# Born closure for electron scattering by a polar molecule

## Premises

**Student:** I expand the amplitude in partial waves and add terms until the cross section settles. Why should a polar molecule need more than that?

**Lecturer:** Because with fixed nuclei its cross section does not settle. We will derive how it fails and then sum the responsible part in closed form. Use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and three premises.

1. The electron is nonrelativistic, with energy $k^2/2$.
2. The molecule is linear, with its nuclei fixed along the unit vector $\mathbf n$. It takes up no energy. Cross sections are averaged uniformly over $\mathbf n$, which we write $\langle\cdots\rangle$.
3. The interaction is a real potential, symmetric about $\mathbf n$, with the tail

$$V_D=-D\,\frac{\mathbf n\cdot\hat{\mathbf r}}{r^2}.\tag{1}$$

The dipole moment $D\mathbf n$, with $D>0$, points from negative to positive charge. A fourth premise, about high partial waves, will follow where we need it.

**Student:** Which convention do you use for the scattering matrices?

**Lecturer:** Quantise along $\mathbf n$, so that $m$ is conserved. For an incoming wave $l$, the radial function in channel $l'$ behaves at large $r$ as

$$\delta_{l'l}\,e^{-i(kr-l\pi/2)}-S^m_{l'l}\,e^{i(kr-l'\pi/2)}.$$

For a real potential $S$ is unitary and symmetric. Define $T=(S-1)/2i=K(1-iK)^{-1}$, so that $T$ and $K$ agree to first order in the potential. The amplitude for scattering from $\mathbf k$ to $\mathbf k'$ is

$$f=\frac{4\pi}{k}\sum_{l,l',m}i^{\,l-l'}\,Y_{l'm}(\hat{\mathbf k}')\,T^m_{l'l}\,Y^*_{lm}(\hat{\mathbf k}).\tag{2}$$

Write $x=\cos\theta=\hat{\mathbf k}\cdot\hat{\mathbf k}'$ and $I=d\sigma/d\Omega=\langle|f|^2\rangle$. For two amplitudes define the scalar product $(g,h)=\langle\int g^*h\,d\Omega\rangle$, integrated over $\hat{\mathbf k}'$. Averaging over $\mathbf n$ is equivalent to averaging over $\hat{\mathbf k}$ in the molecular frame, so orthonormality of the harmonics gives

$$\sigma=\|f\|^2=(f,f)=\frac{4\pi}{k^2}\sum_{l,l',m}|T^m_{l'l}|^2.\tag{3}$$

A subscript $N\ge1$ will mean that all elements with $l>N$ or $l'>N$ are dropped. A superscript $B$ will mean first order in $V_D$, with (1) extended to all $r$.

## The Born term in two forms

**Student:** The closed form is a Fourier transform, then.

**Lecturer:** Yes. Put $\mathbf q=\mathbf k-\mathbf k'$, so that $q^2=2k^2(1-x)$. In the expansion of $e^{i\mathbf q\cdot\mathbf r}$ the angular integral selects the term with the spherical Bessel function $j_1$. Since $j_1=-j_0'$, its integral from zero to infinity is 1, and

$$f^B=-\frac1{2\pi}\int e^{i\mathbf q\cdot\mathbf r}V_D\,d^3r=2iD\,\mathbf n\cdot\hat{\mathbf q}\int_0^\infty j_1(qr)\,dr=\frac{iD}{k}\,\frac{\mathbf n\cdot(\hat{\mathbf k}-\hat{\mathbf k}')}{1-x}.\tag{4}$$

With $\langle(\mathbf n\cdot\hat{\mathbf q})^2\rangle=1/3$,

$$I^B=\frac{4D^2}{3q^2}=\frac{2D^2}{3k^2(1-x)}.\tag{5}$$

For the second form, expand the incoming and outgoing plane waves separately and compare with (2). With $\cos\vartheta=\mathbf n\cdot\hat{\mathbf r}$ and $z=kr$,

$$T^{B,m}_{l'l}=K^{B,m}_{l'l}=2D\,\langle l'm|\cos\vartheta|lm\rangle\int_0^\infty j_{l'}(z)\,j_l(z)\,dz.$$

**Student:** The energy has disappeared. Did you lose a factor of $k$?

**Lecturer:** No. The $r^{-2}$ of the potential cancels the $r^2$ of the volume element, and the prefactor $k$ turns $dr$ into $dz$. The angular element vanishes unless $l'=l\pm1$, and the recurrence relation of the harmonics gives

$$c_{lm}=\langle l+1,m|\cos\vartheta|lm\rangle=\sqrt{\frac{(l+1)^2-m^2}{(2l+1)(2l+3)}}.$$

For the radial integral put $w_l=zj_l$, which obeys $w_l''=[l(l+1)/z^2-1]\,w_l$. Then

$$\frac{d}{dz}\left(w_lw_{l+1}'-w_{l+1}w_l'\right)=2(l+1)\,j_l\,j_{l+1}.$$

The bracket vanishes at the origin. It tends to 1 at infinity, where $w_l\to\sin(z-l\pi/2)$. The integral is therefore $1/[2(l+1)]$, and

$$K_{lm}\equiv K^{B,m}_{l+1,l}=K^{B,m}_{l,l+1}=\frac{D}{l+1}\sqrt{\frac{(l+1)^2-m^2}{(2l+1)(2l+3)}}.\tag{6}$$

These elements are independent of energy. They approach $D/2l$ at fixed $m$ and never exceed $D/[\sqrt3\,(l+1)]$.

## How the truncated series fails

**Student:** They go to zero. That looks like convergence to me.

**Lecturer:** Count the values of $m$. From $\sum_m m^2=l(l+1)(2l+1)/3$ we get $\sum_m c_{lm}^2=(l+1)/3$. Each $K_{lm}$ occurs twice in (3), so

$$\sigma^B_N=\frac{8\pi D^2}{3k^2}H_N,\qquad H_N=\sum_{l=0}^{N-1}\frac1{l+1}.\tag{7}$$

The harmonic number $H_N$ grows as $\ln N$. This is the logarithmic divergence that (5) has when integrated up to $x=1$.

**Student:** Then the trouble is in the forward direction. I will stay at large angles.

**Lecturer:** Truncation reaches those too, as we can see by summing the truncated amplitude. By the addition theorem, $4\pi\sum_m Y_{l+1,m}(\hat{\mathbf k}')\,c_{lm}\,Y^*_{lm}(\hat{\mathbf k})$ is the part of degree $l+1$, as a function of $\hat{\mathbf k}'$, of $(2l+1)(\mathbf n\cdot\hat{\mathbf k}')P_l(x)$. Use $(2l+1)P_l=P_{l+1}'-P_{l-1}'$, with $P_{-1}'=0$, to split that product:

$$(2l+1)(\mathbf n\cdot\hat{\mathbf k}')P_l=\mathbf n\cdot(\hat{\mathbf k}'P_{l+1}'-\hat{\mathbf k}P_l')+\mathbf n\cdot(\hat{\mathbf k}P_l'-\hat{\mathbf k}'P_{l-1}').$$

The two terms are $-\mathbf n\cdot\nabla(r^{-l-1}P_l)$ and $\mathbf n\cdot\nabla(r^lP_l)$, with $P_l=P_l(\hat{\mathbf r}\cdot\hat{\mathbf k})$, evaluated at $\mathbf r=\hat{\mathbf k}'$. Derivatives of harmonic functions are harmonic, so the terms have degrees $l+1$ and $l-1$. We need the first.

In (2) it carries the phase $-i$. The transposed element gives the same expression with the two directions exchanged and the phase $+i$. Together,

$$f^B_N=\frac{iD}{k}\,\mathbf n\cdot(\hat{\mathbf k}-\hat{\mathbf k}')\sum_{l=0}^{N-1}\frac{P_{l+1}'+P_l'}{l+1}.$$

The Legendre identity $(1-x)(P_{l+1}'+P_l')=(l+1)(P_l-P_{l+1})$ makes the sum telescope, and comparison with (4) gives

$$f^B_N=f^B\,[1-P_N(x)].\tag{8}$$

Compare the truncated Born cross section with the full one: the figure shows their ratio, $I^B_N/I^B=[1-P_N(\cos\theta)]^2$, which depends on neither $D$ nor $k$, for two neighbouring cutoffs and a higher one. At intermediate angles the ratio oscillates about 1, and raising $N$ makes the oscillations faster but shrinks them only slowly. It vanishes in the forward direction for every $N$, and it does not settle in the backward direction either.

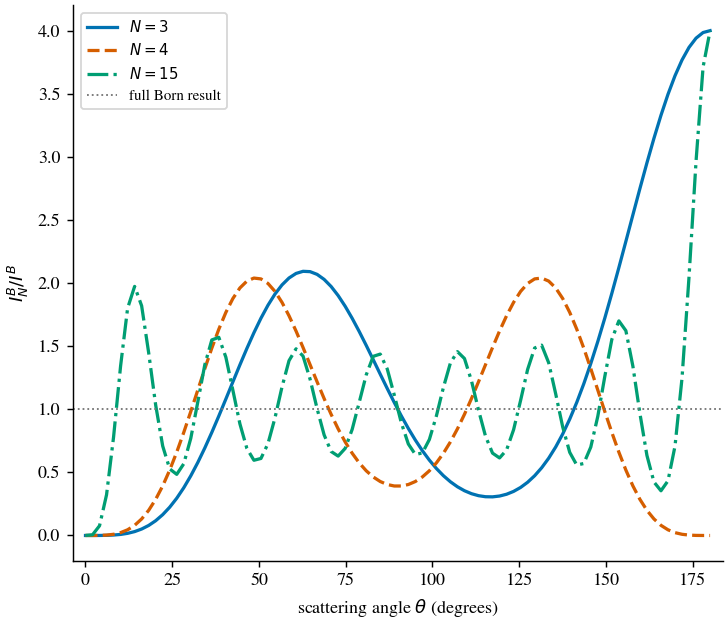

**Student:** At $\theta=\pi$ we have $P_N=(-1)^N$. So the truncated Born cross section at that angle alternates between $4I^B$ and zero, however far I go.

**Lecturer:** It does. Now consider the Legendre coefficients. The function $I_N=\langle|f_N|^2\rangle$ is rotationally invariant and contains harmonics up to degree $2N$, so

$$I_N=\sum_{L=0}^{2N}A_{L,N}P_L(x),\qquad A_{L,N}=\frac{2L+1}{2}\int_{-1}^1I_NP_L\,dx.\tag{9}$$

For the Born term write $P_L=1-(1-P_L)$ and use (5), (7) and (8):

$$A^B_{L,N}=(2L+1)\frac{D^2}{3k^2}\left[2H_N-\int_{-1}^1(1-P_N)^2\,\frac{1-P_L}{1-x}\,dx\right].\tag{10}$$

Since $|P_N|\le1$ and $0\le1-P_L\le L(L+1)(1-x)/2$, the integral lies between 0 and $4L(L+1)$. Every Born coefficient therefore diverges as $N\to\infty$.

## The remainder

**Student:** And you propose to subtract that from the full series. But a difference of two divergent series need not converge, and the $1/l$ decay does not make it do so.

**Lecturer:** Correct. We need a faster decay of the remainder $\Delta=T-T^B$. The condition we shall use is

$$\Big(\sum_{l'}|\Delta^m_{l'l}|^2\Big)^{1/2}\le\frac{C}{(l+1)^2},\tag{11}$$

with $C$ independent of $l$ and $m$.

**Student:** That assumes what I doubt. Show me a potential that obeys it.

**Lecturer:** Take the point dipole, $V=V_D$ at all $r$, to all orders in $D$. At given $m$ the vector of radial functions obeys

$$\mathbf u''+\left(k^2-\frac{M}{r^2}\right)\mathbf u=0,\qquad M_{l'l}=l(l+1)\delta_{l'l}-2D\langle l'm|\cos\vartheta|lm\rangle.$$

The matrix $M$ does not depend on $r$, so its eigenvectors decouple the equations. Write its eigenvalues as $\lambda(\lambda+1)$ and require $M+\tfrac14$ to be positive, so that we can take $\lambda$ real and above $-\tfrac12$.

The block of $M+\tfrac14$ with $l\ge1$ is bounded below by $\tfrac94-2D$. It couples to $l=0$, whose diagonal element is $\tfrac14$, through a single element of size $2D/\sqrt3$. A sufficient condition for positivity is therefore

$$\tfrac14\left(\tfrac94-2D\right)>\tfrac43D^2.\tag{12}$$

In each eigenchannel choose the solution that starts as $r^{\lambda+1}$. It is $\sqrt r\,J_{\lambda+1/2}(kr)$, which at large $r$ is proportional to $e^{-ikr}-e^{-i\pi\lambda}e^{ikr}$. Comparison with the definition of $S$ gives

$$S_{l'l}=i^{\,l+l'}W_{l'l},\qquad W=e^{-i\pi\Lambda},\qquad\Lambda=\left(M+\tfrac14\right)^{1/2}-\tfrac12.\tag{13}$$

**Student:** I see no small parameter in that.

**Lecturer:** It is $D/l$. The unperturbed eigenvalue $l(l+1)$ lies $2l$ and $2(l+1)$ from its neighbours, while the perturbation has norm at most $2D$ and no diagonal elements. For large $l$ the perturbation series thus converges, uniformly in $m$. The eigenvalue moves by $O(1/l)$, so $\lambda=l+O(l^{-2})$. In terms of the basis vectors $\mathbf e_l$, the eigenvector is

$$\mathbf v_l=\mathbf e_l+K_{lm}\mathbf e_{l+1}-K_{l-1,m}\mathbf e_{l-1}+O(l^{-2}),$$

because the coupling $-2Dc_{lm}$ divided by the gap $-2(l+1)$ is precisely (6). Here $O(l^{-2})$ refers to the norm of the vector. Inverting,

$$\mathbf e_l=\mathbf v_l-K_{lm}\mathbf v_{l+1}+K_{l-1,m}\mathbf v_{l-1}+O(l^{-2}).$$

Now $W$ multiplies $\mathbf v_l$ by $(-1)^l+O(l^{-2})$, and being unitary it preserves the norm of the remainder. Hence

$$W\mathbf e_l=(-1)^l\left[\mathbf e_l+2K_{lm}\mathbf e_{l+1}-2K_{l-1,m}\mathbf e_{l-1}\right]+O(l^{-2}).$$

With the phases in (13), column $l$ of $S$ equals that of $1+2iK^B$ up to $O(l^{-2})$. The finitely many low columns are bounded by unitarity and can be absorbed in $C$. That proves (11) for the point dipole. For any other potential with the tail (1), inequality (11) is our fourth premise.

## The closure formulas

**Lecturer:** Let $\delta f$ be the series (2) with $\Delta$ in place of $T$. By (3) and (11), its squared norm is bounded by a multiple of $\sum_l(2l+1)/(l+1)^4$, which is finite. Because $\Delta$ is symmetric, the elements dropped at cutoff $N$ contribute at most twice the columns with $l>N$:

$$\|\delta f-\delta f_N\|^2\le\frac{8\pi C^2}{k^2}\sum_{l>N}\frac{2}{(l+1)^3}\le\frac{8\pi C^2}{k^2(N+1)^2}.\tag{14}$$

By (8), $f_N=f^B-P_Nf^B+\delta f_N$. Equation (4) shows that $(1-x)|f^B|^2$ is bounded, and $P_N\to0$ for $|x|<1$. By dominated convergence, $P_Nf^B\to0$ in mean square with the weight $1-x$. In that sense $f_N$ tends to the full amplitude, $f=f^B+\delta f$. The closed amplitude is

$$\boxed{f^{\rm cl}_N=f^B+(f_N-f^B_N)=f_N+P_N(x)\,f^B.}\tag{15}$$

Its error is $\delta f-\delta f_N$, whose norm falls at least as fast as $1/(N+1)$ by (14).

**Student:** But you add the Born amplitude for all waves, including low ones where I have no reason to trust it.

**Lecturer:** The subtraction of $f^B_N$ removes them again. In (15), elements with $l,l'\le N$ have their full values, and all others have their Born values.

The same subtraction on the cross section, with the coefficients (9), reads

$$\boxed{I^{\rm cl}_N=I^B+\sum_{L=0}^{2N}\left(A_{L,N}-A^B_{L,N}\right)P_L(\cos\theta).}\tag{16}$$

Both sets of coefficients are computed with the same cutoff $N$.

**Student:** Does each difference have a limit? It contains interference with $f^B$, whose norm is infinite.

**Lecturer:** Insert $f_N=f^B_N+\delta f_N$ in (9) and split $P_L$ in the interference term:

$$\frac{4\pi}{2L+1}\left(A_{L,N}-A^B_{L,N}\right)=(\delta f_N,P_L\,\delta f_N)+2\,\mathrm{Re}\,(f^B_N,\delta f_N)+2\,\mathrm{Re}\,\big((P_L-1)f^B_N,\delta f_N\big).$$

The first term converges because $\delta f_N$ converges in norm and $|P_L|\le1$. The second is a sum of products $K_{lm}\,\mathrm{Re}\,\Delta^m_{l+1,l}$. By (6) and (11), its terms at given $l$ add up to at most a constant times $(2l+1)/(l+1)^3$, so it converges absolutely. In the third, $P_L-1$ cancels the forward singularity of $f^B$. The left factor is then bounded and converges in norm, so this term converges too.

Each difference therefore has a finite limit. It follows from (10) that $A_{L,N}$ alone diverges, just as $A^B_{L,N}$ does.

**Student:** Is (16) simply the averaged square of (15)?

**Lecturer:** Not at finite $N$. The sum in (16) is $I_N-I^B_N$. Expanding the squares and using (8),

$$I^{\rm cl}_N=\big\langle|f^{\rm cl}_N|^2\big\rangle-2P_N(x)\,\mathrm{Re}\,\big\langle f^{B*}\delta f_N\big\rangle.\tag{17}$$

The first term is nonnegative by construction, whereas the second has no fixed sign. Integrate with the weight $1-x$ and apply the Cauchy–Schwarz inequality. The first term tends to $I$ by (14), and the second tends to zero because $P_Nf^B$ does. Thus

$$\int(1-x)\,|I^{\rm cl}_N-I|\,d\Omega\to0.$$

Both closures converge in the mean to the same cross section on every range $\theta\ge\theta_0>0$.

**Student:** And the integral cross section becomes finite?

**Lecturer:** No. Under our premises $\sigma$ is infinite, since $f^B$ has infinite norm and $\delta f$ has finite norm. The momentum-transfer cross section $\sigma_{\rm mt}=\int(1-x)I\,d\Omega$ is finite, and both closures converge to it.

For a Legendre series, $\sigma_{{\rm mt},N}=4\pi(A_{0,N}-A_{1,N}/3)$. From (5), (8) and $\int_{-1}^1(1-P_N)^2dx=2+2/(2N+1)$,

$$\sigma^B_{\rm mt}=\frac{8\pi D^2}{3k^2},\qquad\sigma^B_{{\rm mt},N}=\sigma^B_{\rm mt}\left(1+\frac1{2N+1}\right).$$

So (16) gives

$$\sigma^{\rm cl}_{{\rm mt},N}=\sigma_{{\rm mt},N}-\frac{\sigma^B_{\rm mt}}{2N+1}.\tag{18}$$

Since $(1-x)f^B=f^B_1$ by (8), the amplitude form (15) gives instead

$$\sigma^B_{\rm mt}+2\,\mathrm{Re}\,(f^B_1,\delta f_N)+\big(\delta f_N,(1-x)\,\delta f_N\big).\tag{19}$$

## Numerical illustration

**Student:** How much does this gain with a handful of partial waves?

**Lecturer:** Take electrons of 1 eV and a model polar diatomic molecule of a process plasma, represented by the point dipole with an assumed moment of 1 debye. The results belong to this model. In atomic units $D=$ 0.393 and $k=$ 0.271, and condition (12) holds.

Evaluate (13) in the basis $l\le7$. Let $F$ be the matrix $i^{\,l-l'}T^m_{l'l}$, cut off at $N$, and let $\hat r_j$ be the matrices of the three Cartesian components of the unit vector between spherical harmonics. Inserting (2) in (9), with $x=\sum_j\hat k_j\hat k_j'$, gives

$$A_{0,N}=\frac1{k^2}\,\mathrm{Tr}\,F^\dagger F,\qquad A_{1,N}=\frac3{k^2}\sum_j\mathrm{Tr}\,F^\dagger\hat r_jF\hat r_j.$$

With $\sigma_N=4\pi A_{0,N}$, equations (7) and (18) then yield these cross sections, in Å².

| $N$ | $\sigma_N$ | $\sigma_N-\sigma^B_N$ | $\sigma_{{\rm mt},N}$ | $\sigma^{\rm cl}_{{\rm mt},N}$ |
|---|---|---|---|---|
| 1 | 5.81 | 0.873 | 6.992 | 5.346 |
| 2 | 8.24 | 0.828 | 6.724 | 5.736 |
| 3 | 9.88 | 0.818 | 6.465 | 5.759 |
| 4 | 11.11 | 0.815 | 6.312 | 5.763 |

**Student:** So $\sigma_N$ keeps growing, while the closed momentum-transfer cross section changes by less than one percent from $N=3$ to $N=4$. Could I have used either ingredient alone?

**Lecturer:** The Born term alone gives 4.94 Å². The partial waves alone, at $N=4$, give 6.31 Å², which is 9.5 percent above the closed value, and by (18) that excess falls as $1/(2N+1)$. Combining the two at $N=4$ gives 5.763 Å² by closure of the cross section, equation (18), and 5.767 Å² by closure of the amplitude, equation (19).